Dangling-bond level of threefold Si: limits and scaling in the Weaire–Thorpe model

1. Model and conventions

A threefold-coordinated Si atom in amorphous Si is modelled as the root of an infinite tree (Bethe lattice) in which every other atom has four neighbours. Each atom carries four orthonormal sp³ hybrids. All hybrid energies are equal and set to E = 0. Two couplings act:

V1 between any two different hybrids of one atom,
V2 between the two hybrids that share a bond.

Three hybrids of the root atom are bonded. The fourth, called d, is dangling. Spin and electron–electron interaction are left out.

Both couplings are taken negative. Reversing the sign of V1 mirrors the energies of the level and the continuum about E = 0. The numbers use assumed model couplings V1 = −1.5 eV and V2 = −4 eV, so they are results of the model.

Symbols used throughout:

r = |V1/V2|
λ = 3r²
δ = |V2| − √3|V1|
η = δ/|V2| = 1 − √3 r

2. Dimensional analysis

The Green function g(E) of hybrid d has the dimension 1/energy and depends on E, V1 and V2. Hence |V2| g is a function of E/|V2| and V1/|V2| alone. A level energy has the form |V2| f(r), and a weight is a function of r. Scaling both couplings by one factor stretches the spectrum and leaves every weight unchanged.

3. Green function and pole

Cutting a bond of the tree leaves a branch whose first hybrid is again dangling, with the same g. Each bonded hybrid of the root atom therefore has the self-energy V2² g. The symmetric sum of these three hybrids has energy 2V1 + V2² g and couples to d with strength √3 V1. This gives

1/g = E − 3V1²/(E − 2V1 − V2² g).

With u = E(E − 2V1) and B = u + V2² − 3V1², it becomes the quadratic

E V2² g² − B g + (E − 2V1) = 0.

A root g can diverge only where the leading coefficient vanishes, at E = 0. Inserting g ≈ Z/E there gives Z = 0 or

Z = 1 − 3V1²/V2² = 1 − λ.

The wave function decides between them. At E = 0, put amplitude 1 on d and 0 on the three bonded hybrids of its atom. The equation at each bonded hybrid reads V1 + V2 b = 0, so its partner across the bond has amplitude b = −V1/V2. The partner is the first hybrid of the next branch, and the construction repeats. The state thus occupies the inward-pointing hybrid of each atom and vanishes on the outward ones.

Generation n has 3ⁿ atoms, each with squared amplitude r²ⁿ. The norm Σ λⁿ converges to 1/(1 − λ) if λ < 1, which confirms the weight Z on d. For λ > 1 the value 1 − λ is negative, which no squared amplitude can be, so the pole is absent. The crossover lies at

r = 1/√3, or |V2| = √3|V1|.

At the assumed V2 this is |V1| = 2.31 eV.

4. Band edges

The discriminant of the quadratic factorises:

D = B² − 4V2² u = [u − (|V2| − √3|V1|)²] [u − (|V2| + √3|V1|)²].

The continuum is where D < 0. Since u = (E − V1)² − V1², its lowest edge above E = 0 is

C = V1 + √(V1² + δ²).

Combinations with zero sum over the three outward branches of an atom form separate channels with Green function 1/(E + V1 − V2² g). A pole requires V2² g = E + V1, and the quadratic then gives E = −V1 ± V2. Matching states exist: partners across a bond have equal or opposite amplitudes, and each atom's amplitudes sum to zero. If the inward hybrid has amplitude b, the three outward ones have −b/3, so the weight falls by 3 × 1/9 = 1/3 per generation and the norm converges.

For r < 1/√3, one of these levels bounds the gap from below:

L = V2 − V1.

There u = V2² − 4V1V2 + 3V1², which is less than δ² because 4 > 2√3. L therefore lies inside the continuum gap. Its distance from E = 0 exceeds C as long as r < √3/2, so the dangling-bond level lies above the middle of the gap L…C throughout 0 < r < 1/√3.

5. Weak intra-atomic coupling: r → 0

This is the limit of small |V1| at fixed V2, or of large |V2| at fixed V1.

Z = 1 − 3r², with no higher terms
C = |V2| [1 − (1 + √3) r + r²/2 + …]
L = −|V2| (1 − r)

The level stays at E = 0 while both edges approach it linearly in r. The weight on d changes in second order. Its logarithmic sensitivity is

d ln Z/d ln|V1| = −2λ/(1 − λ),

with the opposite sign for |V2|. For the assumed couplings it is −1.46.

Half of the state sits on d when λ = 1/2, that is at r = 1/√6 = 0.408. This marks the change from a state mainly on the dangling hybrid to one mainly on the network.

6. Near the crossover: η → 0 from above

Z = 2η − η²
C = (√3/2)|V2| η² + …
decay length of the weight, 1/ln(1/λ) = 1/(2η) + … generations

The weight vanishes linearly and the distance to the continuum quadratically. To leading order C = (√3/8)|V2| Z².

The weight Z falls to zero with a finite slope at the crossover, whereas the upper edge C drops steeply at small r and then flattens out as it reaches the level at E = 0. Both are plotted against r, with C in units of |V2|, so the curves hold for any negative V1 and V2. Beyond the crossover the pole is absent and its weight is drawn as zero.

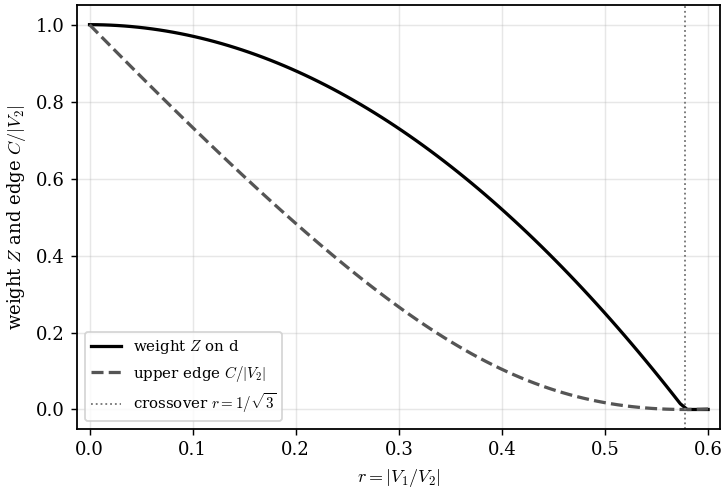

For η ≪ 1 and |E| ≪ δ, we have u ≈ 2|V1|E, B ≈ 2|V2|δ and D ≈ 4V2²(δ² − u). The pole branch g = (B + √D)/(2E V2²) then takes the scaling form

g ≈ (η/E) [1 + √(1 − E/C₀)], C₀ = δ²/(2|V1|).

The crossover energy is C₀, which equals C to leading order. For |E| ≪ C₀ the pole 2η/E remains. On the gap side, at −E ≫ C₀, the magnitude of g becomes √(2|V1|/|E|)/|V2|. At η = 0 the discriminant is D = u(u − 4V2²) ≈ −8V2²|V1|E for |E| ≪ |V1|. The density of states on d just above E = 0, √(−D)/(2πV2²E), is then

(1/(π|V2|)) √(2|V1|/E).

This is an integrable band-edge singularity, and no bound state with weight on d remains.

7. Strong intra-atomic coupling: r → ∞

With no pole, g stays finite at the hybrid energy:

g(0) = 2V1/(3V1² − V2²) = (2/(3V1)) [1 + V2²/(3V1²) + …].

At V2 = 0 the quadratic reduces to

g = (E − 2V1)/[(E − 3V1)(E + V1)].

Hybrid d then has weight 1/4 on the s level at 3V1 and 3/4 on the p levels at −V1. A small V2 broadens each of these two peaks into a band of full width √3|V2| to leading order.

8. Small and large energy

For r < 1/√3, expanding the pole branch about E = 0 gives

g = Z/E + 6V1³/[V2²(V2² − 3V1²)] + …

At large |E| the recursion gives

g = 1/E + 3V1²/E³ + …

The second moment of the density on d is therefore 3V1², whatever V2 is. The pole adds nothing to it, and the bands hold the weight 1 − Z = 3V1²/V2². The mean square energy of the band part is the ratio of the two, V2².

9. Shifted dangling hybrid

Let the energy of d alone move to s. Its Green function becomes 1/(1/g − s), and the level solves 1/g(E) = s.

Small s. The expansion of section 8 gives

E = (1 − 3V1²/V2²) s + 6V1³ s²/V2⁴ + …

The level follows the hybrid with the factor Z. For an assumed s = 0.3 eV the two terms give 0.1663 eV, and solving 1/g(E) = s numerically gives 0.1655 eV.

Large s. In the gap B + √D is positive: for u ≥ 0 because B > 0, and for u < 0 because D > B². So g has no zero there. As g falls with E on either side of its pole, 1/g rises through the whole gap. At the upper edge D = 0 and B = 2|V2|δ, so the level reaches the continuum at

s_c = C|V2|/δ.

For s > s_c the gap holds no level. The limits are s_c ≈ |V2|(1 − r) for small r and s_c ≈ (√3/2)|V2| η near the crossover. On the lower side g(L) = 1/V2, so the level meets L when s = V2.

10. Numbers for the model of threefold Si

The middle column uses the couplings of section 1. The outer columns keep V2 and take assumed V1 values towards the two limits.

Quantity | weak | model | near crossover
V1 (eV) | −0.4 | −1.5 | −2.2
r | 0.100 | 0.375 | 0.550
weight Z on d | 0.970 | 0.578 | 0.0925
weight λZ on generation 1 | 0.0291 | 0.244 | 0.0839
lower edge L (eV) | −3.60 | −2.50 | −1.80
level (eV) | 0 | 0 | 0
upper edge C (eV) | 2.93 | 0.553 | 0.00815
limiting shift s_c (eV) | 3.55 | 1.58 | 0.172
N for the given tolerance | 1 | 5 | 47

The last row follows from the weight λᴺ⁺¹ lying beyond generation N. N is the smallest number for which this is below the given tolerance 0.01. Generations 0 to N contain (3ᴺ⁺¹ − 1)/2 atoms, which is 364 atoms for the model couplings.

In the model column the amplitude changes by the factor −0.375 per generation, and more than half of the state sits on d. In the last column η = 0.0474. The leading forms of section 6 give Z ≈ 0.0947 and C ≈ 0.00777 eV, to be compared with the tabulated values.

11. Summary of regimes

r ≪ 1/√3: level at E = 0, mainly on d, with weight loss 3r².
r = 1/√6: equal weight on d and on the rest of the network.
r → 1/√3 from below: weight ∝ η, upper edge ∝ η², decay length ∝ 1/η.
r = 1/√3: inverse-square-root singularity at the band edge, no bound state with weight on d.
r > 1/√3: no level with weight on d at E = 0; the weight of d lies in the bands.